# Gold lines on a thinned GaAs wafer: saddle or bowl?

Parallel gold lines run along $x$ on a thinned wafer, above a continuous dielectric layer. The task is to find the two principal curvatures of a square piece cut from this wafer, and its shape.

## Model and conventions

Tensile stress is positive. The height of the mid-plane, counted towards the coated side, is $u=\tfrac12(k_xx^2+k_yy^2)$, so a positive curvature makes the coated face concave. Curvatures of equal sign give a bowl or a dome, and curvatures of opposite sign give a saddle.

The GaAs wafer is modelled as an isotropic elastic plate. The results below belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Wafer modulus $E$ | 85 GPa | assumed |
| Wafer Poisson ratio $\nu$ | 0.3 | assumed |
| Wafer thickness $h$ | 100 µm | given |
| Side of the piece $L$ | 10 mm | given |
| Line thickness $t$ | 2 µm | given |
| Line width $w$ | 2 µm | given |
| Line pitch $p$ | 10 µm | given |
| Elastic strain $\varepsilon$ along the lines | 0.2 % | assumed |
| Dielectric thickness $t_b$ | 100 nm | given |
| Dielectric stress $\sigma_b$, equal along $x$ and $y$ | 300 MPa | assumed |

Each line is modelled as a single crystal with a cube axis along $x$ and the other two along $y$ and $z$. Its mean stresses across the line and normal to the wafer are assumed to be zero. Gold has $C_{11}$ = 192.44 GPa and $C_{12}$ = 162.98 GPa at room temperature (compiled values, Blaschke). Zero transverse stress requires a transverse strain $-C_{12}\varepsilon/(C_{11}+C_{12})$ in both directions, so the mean stress along the line is

$$\sigma=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}\,\varepsilon .$$

This gives $\sigma$ = 85.9 MPa.

## Wrong attempt: the area fraction is missing

**This attempt is wrong and reaches a wrong shape.**

The dielectric supplies a force per width $F_b=\sigma_bt_b$ = 30 N/m in both directions. The gold adds stress times thickness along $x$, and nothing along $y$:

$$F_x=F_b+\sigma t,\qquad F_y=F_b .\qquad\text{(wrong)}$$

Hence $F_x$ = 202 N/m and $F_y$ = 30 N/m. The plate relations, which are correct and are derived below, are

$$k_x=\frac{6(F_x-\nu F_y)}{Eh^2},\qquad k_y=\frac{6(F_y-\nu F_x)}{Eh^2}.$$

They return $k_x$ = 1.36 m⁻¹ and $k_y$ = −0.216 m⁻¹. The signs differ, so the attempt concludes that the piece is a saddle.

## The symptom

The pitch $p$ has dropped out of the answer. Keep the line width fixed and let the pitch grow without limit. The gold then covers a vanishing share of the surface, and the equal-biaxial dielectric must leave equal curvatures

$$k_x=k_y=\frac{6(1-\nu)F_b}{Eh^2},$$

which is 0.148 m⁻¹. The attempt still predicts the same saddle.

A force count shows the same fault. Across one pitch, the gold carries $\sigma wt$ = 3.44 × 10⁻⁴ N. The attempt assigns it $\sigma tp$ = 0.00172 N, which is larger by the factor $p/w$ = 5.

## The faulty line

The fault is $F_x=F_b+\sigma t$. The product $\sigma t$ is the force per width of *gold*, whereas the plate relations need the force per width of *wafer*. The gaps between the lines carry no gold force, but they count in that width.

## Mended derivation

**Force per width.** A cut normal to $x$ meets one line of cross-section $wt$ in each pitch. With the area fraction $f=w/p$, the mean force per width is

$$F_x=F_b+\frac{\sigma wt}{p}=F_b+f\sigma t,\qquad F_y=F_b .$$

The gold term in $F_y$ vanishes because the mean stress across the lines is zero.

**Plate relations.** The premises are small deflections, layers thin enough for their forces to act at the wafer face $z=h/2$, no shear force in the $x,y$ axes, and no external load. Forces and curvatures are means over a pitch, taken away from the edges of the piece. With mid-plane strains $e_x$ and $e_y$, the wafer stress is

$$\sigma_x^{w}=\frac{E}{1-\nu^2}\left[e_x-zk_x+\nu(e_y-zk_y)\right].$$

The total moment about the mid-plane must vanish:

$$\int_{-h/2}^{h/2}\sigma_x^{w}z\,dz+\frac{F_xh}{2}=0 .$$

The mid-plane strains drop out because they multiply an odd integrand. What remains, together with its counterpart for $y$, is

$$k_x+\nu k_y=\frac{6(1-\nu^2)F_x}{Eh^2},\qquad k_y+\nu k_x=\frac{6(1-\nu^2)F_y}{Eh^2}.$$

Subtracting $\nu$ times the second equation from the first, and dividing by $1-\nu^2$, gives the relation for $k_x$ used above. Exchanging $x$ and $y$ gives $k_y$.

**Saddle criterion.** Let $F_x>0$, $F_x\ge|F_y|$ and $0<\nu<1/2$. Then $F_x-\nu F_y\ge(1-\nu)F_x>0$, so $k_x$ is positive. The shape is therefore a saddle precisely when $k_y<0$, that is, when

$$F_y<\nu F_x .$$

At equality $k_y=0$ and the shape is a cylinder. For $F_y>\nu F_x$ it is a bowl.

**Numbers.** The area fraction is $f$ = 0.200, so $F_x$ = 64.4 N/m and $\nu F_x$ = 19.3 N/m. The latter is smaller than $F_y$ = 30 N/m, so the piece is a bowl.

With these curvatures carried to the corners, the rise from centre to corner is $(k_x+k_y)L^2/8$ = 5.83 µm. This is less than a tenth of the wafer thickness, in keeping with the small-deflection premise.

## Size of the error

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $F_x$ (N/m) | 202 | 64.4 |
| $F_y$ (N/m) | 30 | 30 |
| $k_x$ (m⁻¹) | 1.36 | 0.391 |
| $k_y$ (m⁻¹) | −0.216 | 0.0754 |
| Shape | saddle | bowl |

The wrong $k_x$ is 3.48 times the mended one, and the wrong $k_y$ has the opposite sign. Subtracting the mended curvatures from the wrong ones gives

$$\Delta k_x=\frac{6(1-f)\sigma t}{Eh^2},\qquad \Delta k_y=-\nu\,\Delta k_x ,$$

or 0.971 m⁻¹ and −0.291 m⁻¹. Both errors vanish at $f=1$, where the gold covers the full width.

The mended forces also show when a saddle does form. Inserting them into $F_y<\nu F_x$ gives

$$f>f^*=\frac{(1-\nu)F_b}{\nu\sigma t}.$$

Here $f^*$ = 0.407. At the same line width, strain and zero transverse stress, the model gives a saddle for pitches below $w/f^*$ = 4.91 µm.

The saddle criterion $F_y<\nu F_x$, with the mended forces inserted, is illustrated by plotting both curvatures against the area fraction $f$, at fixed $F_b$ = 30 N/m, $\sigma t$ = 172 N/m, $E$ = 85 GPa, $\nu$ = 0.3 and $h$ = 100 µm. The curvatures start equal at $f=0$ and separate as $f$ grows: $k_x$ stays positive, while $k_y$ falls through zero at $f^*$, where the bowl gives way to the saddle. The piece, at $f$ = 0.200, lies on the bowl side, whereas the wrong attempt gives the values at $f=1$ for every pitch.

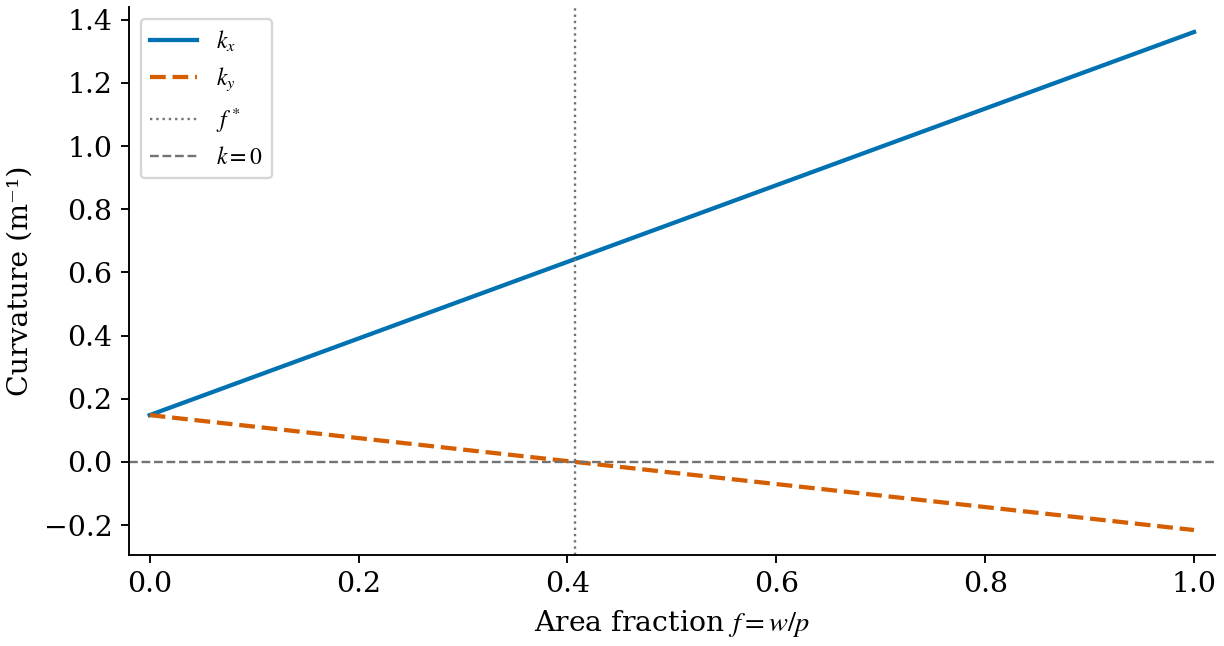

Without the dielectric force, $F_b=0$ and $F_y=0$, so the lines give a saddle for every $f>0$. The slip then leaves the shape unchanged and multiplies both curvatures by $1/f$. In that case the predicted shape cannot reveal the missing area fraction, but the force count over one pitch does.